# Appendix A. Stored charge and the onset of conductivity modulation in a p-i-n diode

## A.1 Premises and conventions

The diode consists of a p⁺ anode, a lightly doped n-type drift layer and an n⁺ cathode. The problem is one-dimensional: the drift layer occupies $0\le x\le W$, with the anode junction at $x=0$ and the cathode junction at $x=W$. The electric field $E$ and the electron and hole current densities $J_n$ and $J_p$ are counted positive in the direction of increasing $x$, so that a forward current has $J=J_n+J_p>0$. The elementary charge is $q>0$. The electron and hole densities $n$ and $p$ are non-negative, smooth functions. A prime denotes $\partial/\partial x$, and a bar denotes the mean over the layer. Charges are given per unit area, and resistances are multiplied by the area.

The derivation rests on five premises.

**P1. Doping.** The layer holds a uniform density $N_D$ of fully ionised donors. The equilibrium hole density $n_i^2/N_D$, where $n_i$ is the intrinsic density, is set to zero. The equilibrium electron density is then $N_D$, and every hole in the layer is an excess carrier.

**P2. Quasi-neutrality.** The space-charge regions of the two junctions are given zero width, so that $W$ does not depend on the bias. Between them each injected hole is accompanied by one additional electron:

$$n=p+N_D. \tag{A1}$$

The term *plasma density* means the density of these added electron–hole pairs, $p=n-N_D$.

**P3. Transport.** The carriers are non-degenerate and at a uniform temperature $T$. They move by drift and diffusion, with constant mobilities $\mu_n$ and $\mu_p$:

$$J_n=q\mu_n nE+qD_n n',\qquad J_p=q\mu_p pE-qD_p p'. \tag{A2}$$

The Einstein relations give $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$, with $V_T=k_BT/q$. The mobility ratio is written $b=\mu_n/\mu_p$.

**P4. Lifetime.** Pairs recombine at the net rate per unit volume

$$R=\frac{p}{\tau}, \tag{A3}$$

where the lifetime $\tau$ is independent of position and of density. There is no optical or avalanche generation.

**P5. Recombination is confined to the drift layer.** No electrons pass into the anode, no holes pass into the cathode, and no pairs recombine at the junction planes. At the two ends of the layer, therefore,

$$J_n(0)=0,\qquad J_p(W)=0. \tag{A4}$$

## A.2 The stored charge

Conservation of holes and of electrons is expressed by the continuity equations

$$q\frac{\partial p}{\partial t}=-J_p'-qR,\qquad q\frac{\partial n}{\partial t}=J_n'-qR. \tag{A5}$$

By (A1) the two time derivatives are equal. Subtracting the first equation from the second gives $(J_n+J_p)'=0$, so the total current density $J$ has the same value at every $x$.

The stored charge is defined as the charge of the holes in the layer,

$$Q=q\int_0^W p\,dx=qW\bar p. \tag{A6}$$

The added electrons carry the charge $-Q$, so $Q$ measures the amount of plasma in a layer that remains neutral.

Integrate the hole equation in (A5) from $0$ to $W$. The limits are fixed by P2, so the time derivative can be taken outside the integral:

$$\frac{dQ}{dt}=J_p(0)-J_p(W)-q\int_0^W R\,dx.$$

Since $J_p(0)=J-J_n(0)$, this becomes

$$\frac{dQ}{dt}=J-J_n(0)-J_p(W)-q\int_0^W R\,dx. \tag{A7}$$

Neither P4 nor P5 has been used up to this point. By P5 the two boundary currents vanish, and by P4 the last term equals $Q/\tau$. What remains is the charge-control equation

$$\frac{dQ}{dt}=J-\frac{Q}{\tau}. \tag{A8}$$

For a current that is constant from $t=0$ onward, multiplication by $e^{t/\tau}$ turns (A8) into $d(Qe^{t/\tau})/dt=Je^{t/\tau}$. Integration gives

$$Q(t)=J\tau+\left[Q(0)-J\tau\right]e^{-t/\tau}. \tag{A9}$$

Whatever the initial charge, $Q$ approaches a steady value with the time constant $\tau$. The steady state is assumed from here on. In it the stored charge and, by (A6), the mean plasma density are

$$\boxed{\,Q=J\tau,\qquad \bar p=\frac{J\tau}{qW}\,} \tag{A10}$$

The mean electron density is $\bar n=N_D+\bar p$. The transport equations (A2) have not entered, and no assumption has been made about the ratio $p/N_D$. Equation (A10) therefore holds at any injection level permitted by the premises, and for any values of the mobilities.

## A.3 The onset of conductivity modulation

We define the onset of conductivity modulation as the point at which the mean plasma density equals the donor density. Setting $\bar p=N_D$ in (A10) gives the onset current density

$$\boxed{\,J_0=\frac{qWN_D}{\tau}\,} \tag{A11}$$

and (A10) can be written as

$$\frac{\bar p}{N_D}=\frac{J}{J_0}. \tag{A12}$$

Hence **the mean plasma density exceeds the doping if and only if $J>qWN_D/\tau$.** At the onset the stored charge equals the charge of the donors in the layer, $Q_0=qWN_D$.

To connect this definition with the conductivity, add the coefficients of $E$ in (A2) and use (A1):

$$\sigma=q(\mu_n n+\mu_p p)=q\mu_p(bn+p)=\sigma_0+q(\mu_n+\mu_p)\,p. \tag{A13}$$

Here $\sigma_0=q\mu_nN_D$ is the conductivity of the unmodulated layer. Because $\sigma$ is linear in $p$, its mean follows from $\bar p$ without knowledge of the profile. With (A12),

$$\frac{\bar\sigma}{\sigma_0}=1+\left(1+\frac1b\right)\frac{J}{J_0}. \tag{A14}$$

At $J=J_0$ the mean conductivity is $(2+1/b)\,\sigma_0$. The equilibrium electrons contribute $\sigma_0$, the added electrons another $\sigma_0$, and the holes $\sigma_0/b$.

## A.4 Field, voltage and resistance of the layer

The resistance depends on how the plasma is distributed, and this requires P3. From (A1), $n'=p'$, so the sum of the two equations (A2) is

$$J=\sigma E+q(D_n-D_p)\,p'.$$

Solving for the field and using the Einstein relations gives

$$E=\frac{J}{\sigma}-V_T\,\frac{(b-1)\,p'}{bn+p}. \tag{A15}$$

Insert this into the hole current in (A2). The first term of (A15) contributes $Jp/(bn+p)$. The terms in $p'$ combine to

$$-qD_p\,\frac{(b-1)p+(bn+p)}{bn+p}\,p'=-qD_p\,\frac{b\,(n+p)}{bn+p}\,p'.$$

With $bD_p=D_n$ the hole current is

$$J_p=\frac{p}{bn+p}\,J-qD(p)\,p',\qquad D(p)=D_n\,\frac{n+p}{bn+p}. \tag{A16}$$

At the anode junction P5 requires $J_p=J$, and (A16) becomes

$$qD(p)\,p'=-\frac{bn}{bn+p}\,J<0\qquad (x=0). \tag{A17}$$

The plasma density thus falls away from the anode and cannot be uniform under forward current. A continuous function that is not constant takes values on both sides of its mean. At $J=J_0$, consequently, part of the layer has $p>N_D$ and part has $p<N_D$. The condition $J>J_0$ is necessary for $p>N_D$ to hold throughout the layer, but it is the mean density that it fixes.

The electrostatic potential drop across the layer, which excludes the drops across the two junctions, is $V_i=\int_0^W E\,dx$. Since $bn+p=(b+1)p+bN_D$, the second term of (A15) is the derivative of a logarithm, and

$$V_i=Jr+V_T\,\frac{b-1}{b+1}\,\ln\frac{(b+1)\,p(0)+bN_D}{(b+1)\,p(W)+bN_D},\qquad r=\int_0^W\frac{dx}{\sigma}. \tag{A18}$$

The first term is the ohmic drop, and $r$ is the specific resistance of the layer. The second is the diffusion (Dember) voltage, which vanishes for equal mobilities. Without plasma the resistance is

$$r_0=\frac{W}{q\mu_nN_D}. \tag{A19}$$

Two bounds on $r$ follow without solving for the profile. First, $\sigma\ge\sigma_0$ by (A13), with strict inequality wherever $p>0$, so $r<r_0$. Second, the Cauchy–Schwarz inequality applied to $\sigma^{1/2}$ and $\sigma^{-1/2}$ gives

$$W^2=\left(\int_0^W\sigma^{1/2}\sigma^{-1/2}\,dx\right)^2\le\int_0^W\sigma\,dx\int_0^W\frac{dx}{\sigma}=W\bar\sigma\,r.$$

Equality would require a uniform $\sigma$, which (A17) excludes. With (A14),

$$\frac{r_0}{1+(1+1/b)\,J/J_0}<r<r_0. \tag{A20}$$

The fractional reduction $(r_0-r)/r_0$ is therefore smaller than $(1+1/b)\,J/J_0$. Conversely, lowering the resistance by a factor $k>1$ requires $J>(k-1)\,bJ_0/(b+1)$. 

## A.5 The plasma profile at high injection

Put $\delta=N_D/p$ and $\beta=b/(b+1)$. Then $bn+p=(b+1)\,p\,(1+\beta\delta)$ and $n+p=2p\,(1+\delta/2)$, and the coefficients in (A13) and (A16) take the form

$$\sigma=q(\mu_n+\mu_p)\,p\,(1+\beta\delta),\qquad \frac{p}{bn+p}=\frac{1}{(b+1)(1+\beta\delta)},\qquad D=D_a\,\frac{1+\delta/2}{1+\beta\delta}. \tag{A21}$$

The ambipolar diffusion coefficient introduced here is

$$D_a=\frac{2D_n}{b+1}=\frac{2D_nD_p}{D_n+D_p}. \tag{A22}$$

Because $0<\beta<1$, each of the three coefficients in (A21) differs from its value at $\delta=0$ by a fraction smaller than $\delta$. This section uses one further premise.

**P6. High injection.** The plasma density satisfies $p\gg N_D$ throughout the layer, and $\delta$ is set to zero.

The hole current (A16) then reduces to

$$J_p=\frac{J}{b+1}-qD_a\,p'. \tag{A23}$$

In the steady state (A5) and (A3) give $J_p'=-qp/\tau$. The first term of (A23) is independent of $x$, so

$$p''=\frac{p}{L^2},\qquad L=\sqrt{D_a\tau}, \tag{A24}$$

where $L$ is the ambipolar diffusion length. Inserting $J_p(0)=J$ and $J_p(W)=0$ into (A23) gives the boundary conditions

$$p'(0)=-\frac{b}{b+1}\,\frac{J}{qD_a},\qquad p'(W)=\frac{1}{b+1}\,\frac{J}{qD_a}. \tag{A25}$$

Write $w=W/L$, and take the general solution of (A24) in the form

$$p=A\cosh\frac{W-x}{L}+B\cosh\frac{x}{L}.$$

The second term has zero slope at $x=0$ and the first has zero slope at $x=W$. Hence $p'(0)=-(A/L)\sinh w$ and $p'(W)=(B/L)\sinh w$, and (A25) gives

$$B=\frac{JL}{(b+1)\,qD_a\sinh w},\qquad A=bB.$$

By (A24) and (A10), $JL/(qD_a)=J\tau/(qL)=\bar p\,w$. The profile is therefore

$$p(x)=\bar p\;\frac{w}{(b+1)\sinh w}\left[b\cosh\frac{W-x}{L}+\cosh\frac{x}{L}\right]. \tag{A26}$$

Each hyperbolic cosine integrates over the layer to $L\sinh w$. The integral of (A26) is thus $\bar p\,wL=\bar pW$, in agreement with the charge balance (A10).

To locate the minimum, expand the bracket in exponentials. It equals $C_+e^{x/L}+C_-e^{-x/L}$, with $C_\pm=\tfrac12\left(1+be^{\mp w}\right)$. This sum can be written as $2\sqrt{C_+C_-}\,\cosh[(x-x_m)/L]$, where $e^{2x_m/L}=C_-/C_+$ and $4C_+C_-=1+b^2+2b\cosh w$. It follows that

$$p(x)=p_{\min}\cosh\frac{x-x_m}{L},\qquad x_m=\frac L2\,\ln\frac{1+be^{w}}{1+be^{-w}}, \tag{A27}$$

with

$$p_{\min}=f\,\bar p,\qquad f=\frac{w\sqrt{1+b^2+2b\cosh w}}{(b+1)\sinh w}. \tag{A28}$$

The slopes in (A25) have opposite signs, so $x_m$ lies inside the layer. The minimum lies below the mean, so $f<1$. By (A12), $p_{\min}/N_D=fJ/J_0$, so a necessary condition for P6 is

$$J\gg \frac{J_0}{f}. \tag{A29}$$

The resistance follows from (A27), since $\arctan(\sinh u)$ is an antiderivative of $1/\cosh u$:

$$r=\frac{L\,\Theta}{q(\mu_n+\mu_p)\,p_{\min}},\qquad \Theta=\arctan\left(\sinh\frac{x_m}{L}\right)+\arctan\left(\sinh\frac{W-x_m}{L}\right). \tag{A30}$$

Now insert $p_{\min}=fJ\tau/(qW)$ and $L=W/w$. Under P6 the argument of the logarithm in (A18) is $p(0)/p(W)$, which is read from (A26). The result is

$$V_i=\frac{W^2}{(\mu_n+\mu_p)\,\tau}\,\frac{\Theta}{wf}+V_T\,\frac{b-1}{b+1}\,\ln\frac{b\cosh w+1}{b+\cosh w}. \tag{A31}$$

Neither term contains $J$. In the solution with $\delta$ set to zero, the density (A26) is proportional to $J$ at every point, so the resistance (A30) is proportional to $1/J$ and the ratio $p(0)/p(W)$ is independent of $J$.

## A.6 Range of validity

The stored charge (A10) and the onset condition (A11) rest on P1, P2, P4 and P5 in the steady state. The mean conductivity (A14) and the bounds (A20) require P3 as well. The profile (A26) and the voltage (A31) require all six premises, and hence the condition (A29).

The balance (A7) also shows what remains of the onset condition when P5 is dropped. Let electrons pass into the anode and holes into the cathode, so that $J_n(0)\ge0$ and $J_p(W)\ge0$. In the steady state, with P4 retained,

$$Q=\tau\left[J-J_n(0)-J_p(W)\right]\le J\tau. \tag{A32}$$

Equation (A10) is then an upper bound on the stored charge, and $J>J_0$ remains a necessary condition for $\bar p>N_D$.

Alternatively, retain P5 and replace P4 by the Shockley–Read–Hall rate of a deep centre. With thermal emission from the centre omitted and with constant capture lifetimes $\tau_n$ and $\tau_p$, this rate is $R=np/(\tau_pn+\tau_np)$. By (A1),

$$\frac{p}{R}=\tau_p+\tau_n\,\frac{p}{p+N_D}, \tag{A33}$$

which lies between $\tau_p$ and $\tau_p+\tau_n$. The steady balance (A7) reads $J=q\int_0^W R\,dx$, so that

$$J\tau_p\le Q\le J(\tau_p+\tau_n). \tag{A34}$$

For this rate, $J>qWN_D/(\tau_p+\tau_n)$ is necessary for $\bar p>N_D$, and $J>qWN_D/\tau_p$ is sufficient.

## A.7 Numerical illustration: a 10 kV 4H-SiC diode

Consider a model of a 10 kV 4H-SiC diode that obeys P1 to P5. Its drift layer has the thickness $W$ = 100 µm, the doping $N_D$ = 5 × 10¹⁴ cm⁻³ and the lifetime $\tau$ = 2 µs. The temperature is 300 K, and the operating point is $J$ = 100 A/cm². The assumed parameters of the model are the mobilities $\mu_n$ = 900 cm²/(V s) and $\mu_p$ = 100 cm²/(V s), and the effective densities of states $N_c=N_v$ = 2 × 10¹⁹ cm⁻³. Results that depend on these parameters are properties of the model.

The compiled band gap of 4H-SiC is $E_g$ = 3.26 eV (Deguchi 2016, temperature not stated), and it is applied here at the chosen temperature. The law of mass action for non-degenerate carriers, $n_i^2=N_cN_v\,e^{-E_g/k_BT}$, then gives 1.4 × 10⁻³¹ cm⁻³ for the equilibrium hole density that P1 sets to zero.

The donor charge of the layer is $Q_0$ = 0.801 µC/cm². By (A11) the onset of conductivity modulation lies at

**$J_0$ = 0.401 A/cm².**

At the operating point, (A10) gives the stored charge $Q$ = 200 µC/cm² and the mean plasma density $\bar p$ = 1.25 × 10¹⁷ cm⁻³, which is 250 times the doping. The onset current, the stored charge and the mean density are independent of the assumed parameters.

The assumed mobilities have the ratio $b$ = 9 and give the following high-injection profile at the operating point.

| Quantity | Equation | Value |
|---|---|---|
| Ambipolar diffusion coefficient $D_a$ | (A22) | 4.65 cm²/s |
| Diffusion length $L$ | (A24) | 30.5 µm |
| Reduced thickness $w=W/L$ | (A24) | 3.28 |
| Density at the anode, $p(0)$ | (A26) | 3.72 × 10¹⁷ cm⁻³ |
| Density at the cathode, $p(W)$ | (A26) | 6.88 × 10¹⁶ cm⁻³ |
| Position of the minimum, $x_m$ | (A27) | 79.1 µm |
| Ratio $f$ of minimum to mean | (A28) | 0.444 |
| Minimum density $p_{\min}$ | (A28) | 5.54 × 10¹⁶ cm⁻³ |

The current scale in (A29) is $J_0/f$ = 0.903 A/cm², and the operating current is more than a hundred times larger. The largest value of $\delta$ on this profile is $N_D/p_{\min}$ = 0.90 %, which bounds the relative change that P6 makes in each coefficient of (A21). The highest density, $p(0)$, is 1.9 % of the assumed effective densities of states, consistent with the non-degenerate statistics of P3.

Without plasma the model layer has the resistance $r_0$ = 139 mΩ cm², across which the operating current would produce a drop of 13.9 V. With plasma, (A30) gives $r$ = 0.708 mΩ cm², which lies above the lower bound of 0.498 mΩ cm² set by (A20). The stored charge thus lowers the resistance by a factor of 196. By (A31) the ohmic drop is 70.8 mV and the diffusion voltage is 34.9 mV, so that the potential drop across the modulated layer is $V_i$ = 105.7 mV.

The specific resistance $r$ from the high-injection result (A30) is plotted against $J$ together with the two bounds (A20), for the model layer with $W$ = 100 µm, $\tau$ = 2 µs and the assumed mobilities. Well below the onset $J_0$ = 0.401 A/cm² the bounds hold $r$ close to $r_0$, while well above it (A30) falls as $1/J$, parallel to the lower bound and a factor of 1.4 above it at the operating point. Below 0.51 A/cm², where the condition (A29) is not met, (A30) exceeds even the upper bound $r_0$.

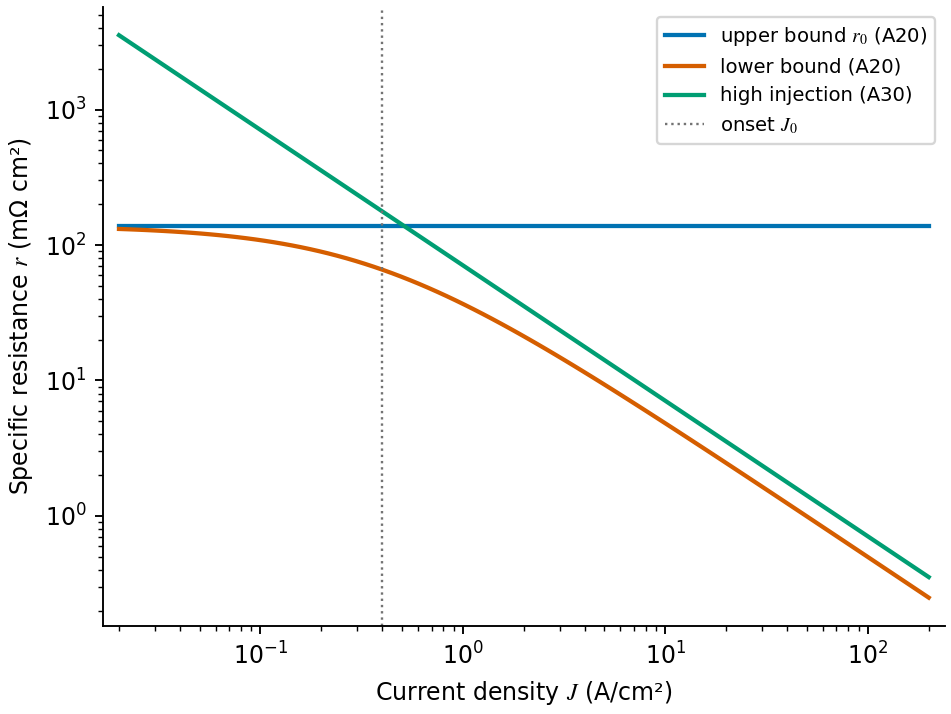

